## Collapse margin of a solder ball

A solder ball of diameter $D$ hangs molten from a round package pad of radius $a<D/2$. Below it lies an equal, coaxial board pad. Five premises hold throughout:

- The liquid keeps its volume, and its weight is left out.
- Its surface tension $\gamma$ is uniform.
- A wetted pad is wetted up to its edge, where the contact line stays pinned.
- Pads are flat, parallel and level with their surroundings.
- Shapes are axisymmetric and in equilibrium.

Heights and gaps are measured from pad face to pad face. A load $f$ on a joint counts as positive when it presses the pads together. Pressures are excesses over the ambient pressure.

## Problem 1. The free bump

**Problem.** Find the height $h$ of the bump that wets the package pad alone, and expand it for $a\ll D$.

**Solution.** A weightless drop at rest has uniform pressure and hence uniform mean curvature. The bump is therefore a spherical cap with base radius $a$ and height $h$. Its sphere has radius $(a^2+h^2)/(2h)$. At distance $z$ from the apex the squared section radius is $z(a^2+h^2)/h-z^2$, so the volume is

$$V=\pi\int_0^h\left[\frac{a^2+h^2}{h}\,z-z^2\right]dz=\frac{\pi h}{6}\,(3a^2+h^2).$$

The ball brings $V=\pi D^3/6$, which gives

$$h^3+3a^2h=D^3 .$$

The left side rises with $h$, so there is one positive root. Put $x=h/D$ and $\varepsilon=a^2/D^2$. Problem 2 leads to the same kind of cubic, so take the form $x^3+3k\varepsilon x=1$ with a constant $k$. Inserting $x=1-k\varepsilon+c_2\varepsilon^2+c_3\varepsilon^3$ and collecting powers gives $3c_2=0$ at second order and $3c_3-k^3=0$ at third order. Hence

$$x=1-k\varepsilon+\tfrac13k^3\varepsilon^3+O(\varepsilon^4).$$

The free bump has $k=1$:

$$h=D-\frac{a^2}{D}+\frac{a^6}{3D^5}+\dots$$

## Problem 2. The joint without load

**Problem.** The same liquid now wets both pads, and no net force acts on them. Find the joint height $H$ and the drop $h-H$.

**Solution.** Cut the joint at a level where its radius is $r$. Let $\varphi$ be the angle between the surface's meridian and the axis. The pressure $p$ pushes the upper part up with $\pi r^2p$, and surface tension pulls it down with $2\pi r\gamma\cos\varphi$. Their difference carries the load:

$$\pi r^2p-2\pi\gamma r\cos\varphi=f .$$

For $f=0$ this gives $\cos\varphi=r/R$ with $R=2\gamma/p$, which is the meridian of a sphere of radius $R$ centred on the axis. The two pads cut it at equal distances $H/2$ from its centre, so $R^2=a^2+H^2/4$. The volume is

$$V=\pi\int_{-H/2}^{H/2}\left(a^2+\frac{H^2}{4}-z^2\right)dz=\frac{\pi H}{6}\,(6a^2+H^2),$$

and therefore

$$H^3+6a^2H=D^3 .$$

This is the cubic of Problem 1 with $k=2$:

$$H=D-\frac{2a^2}{D}+\frac{8a^6}{3D^5}+\dots$$

Subtracting the two heights gives the collapse on wetting the second pad:

$$h-H=\frac{a^2}{D}\left[1-\frac73\frac{a^4}{D^4}+\dots\right].$$

Each wetted pad takes $a^2/D$ off the ball's height to leading order. The free bump has paid this once and the joint has paid it twice.

## Problem 3. The joint under load

**Problem.** A load $f$ presses on the joint. Find its height $s$ to first order in $f$.

**Solution.** Let $b$ be the largest radius, reached at mid-height, where $\cos\varphi=1$. The force balance there gives $p=2\gamma/b+f/(\pi b^2)$. Define

$$q=\frac{f}{\pi\gamma b},\qquad w=\frac{r^2}{b^2},\qquad \kappa=\frac{q}{2+q}.$$

At any other level the force balance becomes

$$\cos\varphi=\frac{(2+q)w-q}{2\sqrt w},\qquad
1-\cos^2\varphi=\frac{(2+q)^2(1-w)(w-\kappa^2)}{4w}.$$

Along the meridian $|dz/dr|=\cos\varphi/\sqrt{1-\cos^2\varphi}$. With $w=1-t^2$, so that $|dr|=b\,t\,dt/\sqrt w$, the factor $t$ cancels:

$$|dz|=b\,\frac{w-\kappa}{\sqrt{w\,(w-\kappa^2)}}\,dt
= b\left[1-\frac{q}{2(1-t^2)}+O(q^2)\right]dt .$$

The variable $t$ runs from 0 at mid-height to $T=\sqrt{1-a^2/b^2}$ at a pad. The condition $|q|\ll a^2/b^2$ is sufficient for the expansion. Both halves together give

$$s=2bT-qb\,\operatorname{artanh}T,\qquad
V=2\pi b^3\left[T-\frac{T^3}{3}-\frac{qT}{2}\right].$$

This height must be compared with that of an unloaded joint of the same $V$ and $a$. For $q=0$ that height is $2bT$. The term in $q$ lowers $V$ by $\pi b^3qT$, and hence $H^3+6a^2H$ by $6b^3qT$. The derivative of $H^3+6a^2H$ at $H=2bT$ is

$$3H^2+6a^2=12b^2T^2+6b^2(1-T^2)=6b^2(1+T^2),$$

so the unloaded joint of equal volume has $H=2bT-qbT/(1+T^2)$. Subtracting $s$ and using $qb=f/(\pi\gamma)$ gives

$$H-s=\frac{f}{\pi\gamma}\,\Lambda,\qquad
\Lambda=\operatorname{artanh}T-\frac{T}{1+T^2}.$$

At this order $T$ may be taken from the unloaded sphere, $T=H/(2R)$ with $R=\sqrt{a^2+H^2/4}$.

The factor $\Lambda$ vanishes at $T=0$. Its derivative, $1/(1-T^2)-(1-T^2)/(1+T^2)^2$, is positive for $0<T<1$. Hence $\Lambda>0$, and a pressing load lowers the joint.

For a small pad, $\operatorname{artanh}T=\ln[(1+T)R/a]$ tends to $\ln(2R/a)$, and $2R$ tends to $D$. This leaves

$$\Lambda\simeq\ln\frac{D}{a}-\frac12 .$$

## Problem 4. The margin

**Problem.** The neighbours of one ball have merged with their board pads and hold the package at stand-off $s$. At the site of that ball, warpage makes the gap larger than $s$ by $w_g$. The ball has not merged with anything on its board pad. Find the largest $w_g$ at which it still touches (a) a bare pad and (b) a pad with its own molten solder cap of volume $v=\pi a^2\tau$. In case (b) every board pad carries such a cap.

**Solution.** The excess $w_g$ is counted from the stand-off of the merged neighbours. The local gap is therefore $s+w_g$.

**(a) Bare pad.** The unmerged ball keeps its free height $h$. It reaches the pad when $s+w_g\le h$, so it stays apart when

$$w_g>M,\qquad M=h-s=(h-H)+\frac{f}{\pi\gamma}\Lambda .$$

For a small pad and a small load,

$$M\simeq\frac{a^2}{D}+\frac{f}{\pi\gamma}\left(\ln\frac Da-\frac12\right).$$

The first term is the collapse by wetting, and the second is the collapse by load. Before the neighbours merge, balls at sites without excess gap touch at the gap $h$, while the warped site stands at $h+w_g$. The neighbours' collapse then brings the package down by $M$ and closes any excess up to that amount. An open site of this kind is here called a non-wet open.

**(b) Pad with a cap.** By the volume formula of Problem 1 and $v=\pi a^2\tau$, the cap has a height $P$ that obeys

$$P^3+3a^2P=6a^2\tau .$$

Each merged neighbour now contains $V+v$. Its unloaded height $H_c$ obeys

$$H_c^3+6a^2H_c=D^3+6a^2\tau .$$

With $s_c=H_c-f\Lambda_c/(\pi\gamma)$, where $\Lambda_c$ is $\Lambda$ evaluated at $H_c$, the ball reaches the cap when $s_c+w_g\le h+P$. The margin is

$$M_c=h+P-s_c .$$

An open site with two separate molten surfaces is here called a head-in-pillow open.

For a thin cap, $\tau\ll a$, the cubics give $P\simeq2\tau$ and $H_c-H\simeq2a^2\tau/(H^2+2a^2)$. At zero load the margin therefore changes by

$$M_c-M\simeq2\tau\left[1-\frac{a^2}{H^2+2a^2}\right].$$

The bracket is at least $1/2$, so the cap widens the margin. It raises the contact point by more than it raises the neighbours' stand-off.

Both criteria concern contact of an unmerged ball. Contact makes merging geometrically possible, while merging itself also requires that the surfaces wet each other.

## Problem 5. Sn–Pb balls under a plastic package

**Problem.** A model plastic package of mass 0.15 g rests on 100 merged Sn–Pb joints that share its weight equally. The balls have $D=$ 300 µm and the pads $a=$ 80 µm. The surface tension of the melt is assumed to be $\gamma=$ 0.45 N/m, and the gravitational acceleration is 9.81 m/s². Find the margin for bare pads and for pads with caps of $\tau=$ 15 µm. Then judge sites whose excess gap is 25, 40 and 70 µm.

**Solution.** The cubics of Problems 1 and 2 give

$$h=279\ \text{µm},\qquad H=258\ \text{µm}.$$

The collapse by wetting is thus 21.0 µm, against 21.3 µm from the leading term $a^2/D$.

The load per joint is the package weight divided by the number of joints, 14.7 µN. The unloaded sphere gives $T=$ 0.850 and $\Lambda=$ 0.761. The load then lowers the neighbours by

$$\frac{f}{\pi\gamma}\Lambda=7.92\ \text{µm},$$

to a stand-off $s=$ 250 µm. The margin over bare pads is

$$M=h-s=29.0\ \text{µm}.$$

The small-pad formula of Problem 4 gives 29.9 µm.

With caps, the cap height is $P=$ 28.8 µm and the loaded stand-off is $s_c=$ 252 µm. This gives

$$M_c=h+P-s_c=55.4\ \text{µm}.$$

The table lists the excess gap minus the margin. A positive entry is the distance that remains between the unmerged ball and the surface below it. A negative entry means that the two meet.

| Excess gap (µm) | Minus $M$, bare pad (µm) | Minus $M_c$, pad with cap (µm) | Outcome |
|---|---|---|---|
| 25 | -4.0 | -30.4 | contact in both cases |
| 40 | 11.0 | -15.4 | non-wet open on the bare pad, contact with the cap |
| 70 | 41.0 | 14.6 | non-wet open on the bare pad, head-in-pillow open with the cap |

On the bare pad, the first site owes its contact to the package weight. Its excess gap is larger than the collapse by wetting and smaller than the full margin. The second site needs the cap. At the third site the gap exceeds both margins, and the ball stays apart from what lies on its pad.

The comparison of the three excess gaps with the margins $M$ and $M_c$ is plotted here against the cap volume per pad area $\tau$, with $D=$ 300 µm, $a=$ 80 µm, $\gamma=$ 0.45 N/m and a load of 14.7 µN per joint held fixed. A site makes contact where its horizontal line lies below the margin curve. As $\tau$ grows, $M_c$ rises past the second site's gap before $\tau=$ 15 µm, but reaches the third site's gap only with a thicker cap.

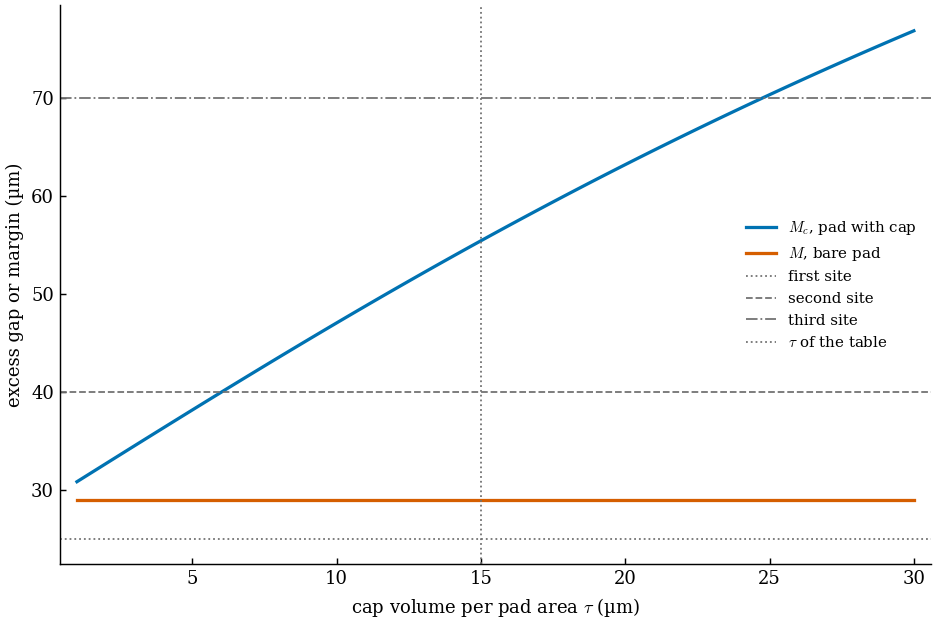

These margins belong to the model with its assumed surface tension. They rest on the premises of weightless liquid, pinned contact lines and a first-order response to load.